# Hyperbolic y-parameters of the channel at zero drain bias

**Lecturer.** Take an n-channel inversion layer of length $L$ and width $W$, with the source at $x=0$ and the drain at $x=L$. These are the premises.

1. The magnitude of the mobile charge per area is $q(x,t)=C_{ox}\,[V_G(t)-V_T-V(x,t)]$. Here $V$ is the channel voltage, that is, the electron quasi-Fermi potential expressed as a voltage. The threshold $V_T$ is fixed, so the depletion charge does not follow the signal.
2. The current in the $+x$ direction is $I=-\mu W q\,\partial V/\partial x$, with constant mobility $\mu$.
3. Electrons enter and leave the layer through source and drain alone.
4. The gate is an equipotential, the contacts have no resistance, and there is no overlap capacitance.
5. In the steady state source and drain are both at zero, and the overdrive $V_{ov}=V_{G0}-V_T$ is positive.

Signals are small and vary as $e^{j\omega t}$. Lower-case letters are their complex peak amplitudes. Terminal currents count as positive into the device, and $y_{kl}$ is the current into terminal $k$ per volt at terminal $l$, with the other terminals at zero signal.

## The line equation

**Student.** The gate signal changes the number of electrons, so it changes the channel resistance. How can you treat that resistance as constant?

**Lecturer.** Write out the first-order change of the current:

$$i=-\mu W\left(q_0\frac{dv}{dx}+\delta q\,\frac{dV_0}{dx}\right).$$

The second term is the one you mean. At zero drain bias $V_0$ is zero all along the channel, so $dV_0/dx=0$ and the term vanishes. What remains has the uniform charge $q_0=C_{ox}V_{ov}$:

$$i=-\frac{L}{R}\frac{dv}{dx},\qquad R=\frac{L}{\mu W C_{ox}V_{ov}}.$$

This $R$ is $1/g_{ds}$, the inverse of the static channel conductance.

**Student.** And the second equation is charge conservation? The carriers are negative, so I want to see the sign.

**Lecturer.** The mobile charge per length is $-Wq$. Conservation reads $\partial(-Wq)/\partial t+\partial I/\partial x=0$. Inserting premise 1 gives

$$\frac{di}{dx}=j\omega\frac{C}{L}\,(v_g-v),\qquad C=C_{ox}WL.$$

Now set $\xi=x/L$ and $u=v-v_g$. Since $v_g$ does not depend on position, the two equations become

$$R\,i=-\frac{du}{d\xi},\qquad R\frac{di}{d\xi}=-j\omega RC\,u.$$

Eliminating $i$ gives

$$\frac{d^2u}{d\xi^2}=\theta^2u,\qquad \theta=\sqrt{j\omega RC}.$$

This is a uniform RC line, with the gate as its return conductor.

## Solving for the terminal currents

**Student.** Which square root do you take?

**Lecturer.** The one with positive real part, $\theta=(1+j)a$ with $a=\sqrt{\omega RC/2}$. The admittances will turn out to be even in $\theta$, so the other root would give the same values.

The boundary values are $u_s=v_s-v_g$ at $\xi=0$ and $u_d=v_d-v_g$ at $\xi=1$. The solution that meets both is

$$u(\xi)=\frac{u_s\sinh[\theta(1-\xi)]+u_d\sinh(\theta\xi)}{\sinh\theta}.$$

**Student.** You divide by $\sinh\theta$. Can it vanish?

**Lecturer.** For $\theta=(1+j)a$ one has $|\sinh\theta|^2=\sinh^2a+\sin^2a$, which is positive for every $a>0$. The division is therefore allowed at every nonzero frequency.

The source current into the device is $i_s=i(0)$. The drain current into the device is $i_d=-i(L)$, because $i$ counts toward the drain. Differentiating $u$ gives

$$i_s=\frac{\theta}{R}\,(u_s\coth\theta-u_d\,\mathrm{csch}\,\theta),$$

$$i_d=\frac{\theta}{R}\,(u_d\coth\theta-u_s\,\mathrm{csch}\,\theta).$$

With $v_g=0$ the coefficients can be read off:

$$\boxed{y_{dd}=\frac{\theta\coth\theta}{R},\qquad y_{ds}=-\frac{\theta\,\mathrm{csch}\,\theta}{R}}$$

By the symmetry of the two expressions, $y_{ss}=y_{dd}$ and $y_{sd}=y_{ds}$.

**Student.** The gate current appears in neither equation. Where does it come from?

**Lecturer.** It charges the gate against the channel, so it is the integral of the capacitive current along the line:

$$i_g=j\omega C\int_0^1(v_g-v)\,d\xi=i(L)-i(0)=-(i_s+i_d).$$

The second equality is the conservation equation integrated over the channel. The three terminal currents therefore add to zero.

Now apply $v_g$ alone, so that $u_s=u_d=-v_g$. The drain current gives

$$y_{dg}=-\frac{\theta}{R}\,\frac{\cosh\theta-1}{\sinh\theta}=-\frac{\theta}{R}\tanh\frac{\theta}{2},$$

where $\cosh\theta-1=2\sinh^2(\theta/2)$ and $\sinh\theta=2\sinh(\theta/2)\cosh(\theta/2)$ were used. The source contributes the same amount, $y_{sg}=y_{dg}$. Hence $y_{gg}=-2y_{dg}=(2\theta/R)\tanh(\theta/2)$. Replacing $1/R$ by $j\omega C/\theta^2$ yields

$$\boxed{y_{gg}=j\omega C\,\frac{\tanh(\theta/2)}{\theta/2}}$$

**Student.** What about $y_{gd}$ and $y_{gs}$?

**Lecturer.** Current conservation fixes them: $y_{gd}=-(y_{dd}+y_{sd})=-(\theta/R)\tanh(\theta/2)$. This equals $y_{dg}$, and $y_{gs}$ equals $y_{sg}$ in the same way. The full matrix is symmetric, so the channel is reciprocal at this bias.

## Low frequency: where the twelve comes from

**Student.** Tie source and drain to ground and drive the gate. From the middle of the channel there is $R/2$ to each side, and two such halves in parallel make $R/4$. Why should the gate see anything else?

**Lecturer.** Your $R/4$ would hold if all the charge were delivered to the midpoint. Here it is delivered all along the channel, and the charge near an end crosses little resistance. Expand the impedance $Z=1/y_{gg}$ to see the result:

$$Z=\frac{1}{j\omega C}\,\frac{\theta}{2}\coth\frac{\theta}{2}.$$

For $|\theta|<2\pi$ the Taylor series is

$$\frac{\theta}{2}\coth\frac{\theta}{2}=1+\frac{1}{6}\frac{\theta^2}{2!}-\frac{1}{30}\frac{\theta^4}{4!}+\frac{1}{42}\frac{\theta^6}{6!}-\dots$$

The first two terms, with $\theta^2=j\omega RC$, give

$$\boxed{Z\simeq\frac{1}{j\omega C}+\frac{R}{12}}$$

So at low frequency the gate sees $C$ in series with $R/12$.

**Student.** A series coefficient does not tell me where the power goes. Can you get the same number from the heating?

**Lecturer.** Yes. As $\omega RC\to0$ the channel stays at the potential of its grounded ends, so $di/d\xi=j\omega C v_g$ to leading order. By symmetry no current crosses the midpoint. Therefore $i=i_g(\xi-\tfrac12)$ with $i_g=j\omega Cv_g$, and the mean dissipated power is

$$P=\frac{1}{2}\int_0^1R\,|i|^2\,d\xi=\frac{1}{2}R\,|i_g|^2\int_0^1\left(\xi-\tfrac12\right)^2d\xi=\frac{1}{2}\,\frac{R}{12}\,|i_g|^2.$$

A series resistance $R_s$ dissipates $\frac12R_s|i_g|^2$, so $R_s=R/12$.

**Student.** How fast does that equivalent circuit go wrong as the frequency rises?

**Lecturer.** Use the next two terms of the series. Let $X=\omega RC$, so $\theta^4=-X^2$ and $\theta^6=-jX^3$. Writing $Z=R_s+1/(j\omega C_s)$, we find

$$R_s=\frac{R}{12}\left(1-\frac{2X^2}{7!}+\dots\right),\qquad \frac{1}{C_s}=\frac{1}{C}\left(1+\frac{X^2}{6!}+\dots\right).$$

Both corrections start at second order in $X$.

## All frequencies, and the high-frequency phase

**Student.** A capacitor in series with a fixed resistor ends up looking resistive. Its admittance phase goes to zero. Does the channel do that?

**Lecturer.** No. Separate real and imaginary parts with $\theta=(1+j)a$. Multiplying the numerator and denominator of $\coth(\theta/2)$ by the conjugate of $\sinh(\theta/2)$ gives

$$\coth\frac{(1+j)a}{2}=\frac{\sinh a-j\sin a}{\cosh a-\cos a}.$$

Since $Z=(R/2\theta)\coth(\theta/2)$ and $1/(1+j)=(1-j)/2$, it follows that

$$R_s=\frac{R}{4a}\,\frac{\sinh a-\sin a}{\cosh a-\cos a},\qquad \frac{1}{\omega C_s}=\frac{R}{4a}\,\frac{\sinh a+\sin a}{\cosh a-\cos a}.$$

The ratio of reactance to resistance is the quality factor, and it is also the tangent of the phase $\varphi$ of $y_{gg}$:

$$Q=\tan\varphi=\frac{\sinh a+\sin a}{\sinh a-\sin a}.$$

As $a\to\infty$ the bounded sine drops out against $\sinh a$. Then $R_s\to R/(4a)$, which falls as $\omega^{-1/2}$, and $\tan\varphi\to1$. The phase tends to $\pi/4$, half of a right angle:

$$\boxed{y_{gg}\to\frac{2\theta}{R}=2\sqrt{\frac{\omega C}{R}}\;e^{j\pi/4}}$$

**Student.** Does the phase come down to $\pi/4$ and stay above it?

**Lecturer.** The formula says otherwise. The tangent equals one whenever $\sin a=0$, first at $a=\pi$. For $0<a<\pi$ the sine is positive and the phase lies above $\pi/4$. For $\pi<a<2\pi$ the sine is negative and the phase lies below. The phase thus approaches its limit through alternating deviations that die out. From $\omega RC=2a^2$, the first crossing is at the frequency $f_1=\pi/(RC)$.

Separating $Z$ into real and imaginary parts gave $\tan\varphi$, and the plot shows the resulting phase of $y_{gg}$ against $\omega RC$, together with the phase for $C$ in series with a fixed $R/12$. The two curves agree at low frequency. Further up, the phase of the channel crosses $\pi/4$ at $\omega RC=2\pi^2$, dips slightly below and returns toward it, while that of the series circuit falls toward zero.

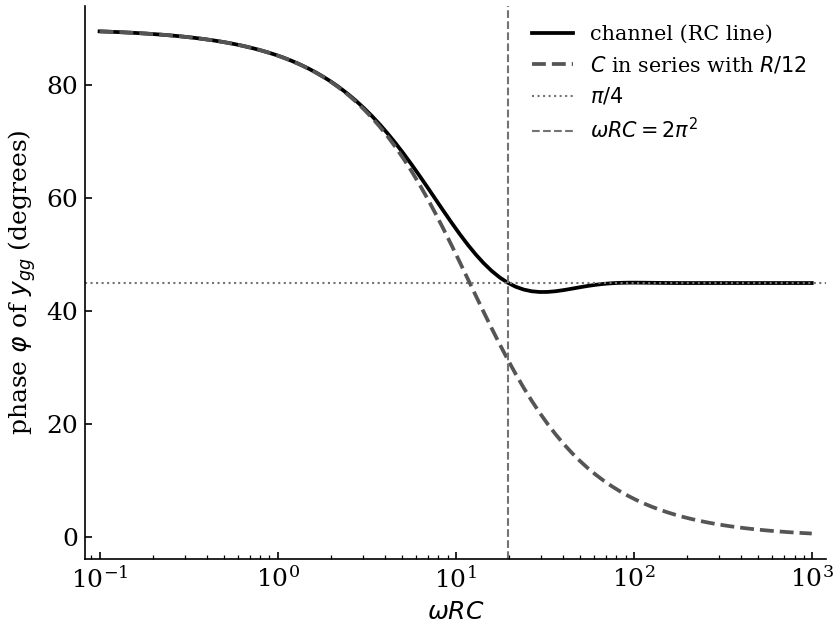

**Student.** If I lengthen the channel in the high-frequency limit, do I gain gate admittance?

**Lecturer.** No. The limit contains $C/R=\mu W^2C_{ox}^2V_{ov}$, from which $L$ has cancelled. Near the source, with the gate driven, $u$ approaches $-v_ge^{-\theta\xi}$, whose magnitude decays over the distance $L/a$. That distance is also independent of $L$, because $a$ is proportional to $L$. The two ends act as separate lines, each with admittance $\theta/R$, and this explains the factor 2.

## A varactor at radio frequency

**Student.** Then put numbers in. I have an inversion-mode silicon varactor with source and drain tied together, a gate length of 0.5 µm and a signal at 5 GHz.

**Lecturer.** I treat it as a model device that obeys the five premises. Its assumed parameters are a width of 100 µm, an oxide 5 nm thick with relative permittivity 4, an overdrive of 0.5 V and a channel mobility of 200 cm²/(V s).

With $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$, the line has these elements:

- total capacitance $C$ = 0.354 pF
- channel resistance $R$ = 70.6 Ω
- frequency parameter $\omega RC$ = 0.785

The full hyperbolic expressions then give:

| Quantity | Line | Low-frequency form |
|---|---|---|
| Series resistance (Ω) | 5.88 | 5.88 |
| Series capacitance (pF) | 0.354 | 0.354 |
| Quality factor | 15.3 | 15.3 |

The phase of $y_{gg}$ is 86.3 degrees. The series resistance and the series capacitance each differ from their low-frequency forms by less than one part in a thousand.

**Student.** So $\omega RC$ is not far below one, yet the simple circuit still works?

**Lecturer.** The coefficients $2/7!$ and $1/6!$ multiply $X^2$, and that makes the corrections small here. In this model the phase first reaches $\pi/4$ at $f_1$ = 126 GHz.

**Student.** Could I raise the quality factor by making the device wider?

**Lecturer.** Not in this model. Width and oxide capacitance cancel in

$$RC=\frac{L^2}{\mu V_{ov}},$$

and $Q$ depends on $\omega RC$ alone. At low frequency

$$Q\simeq\frac{12}{\omega RC}=\frac{12\,\mu V_{ov}}{\omega L^2},$$

so halving the gate length at fixed mobility and overdrive raises this low-frequency $Q$ fourfold.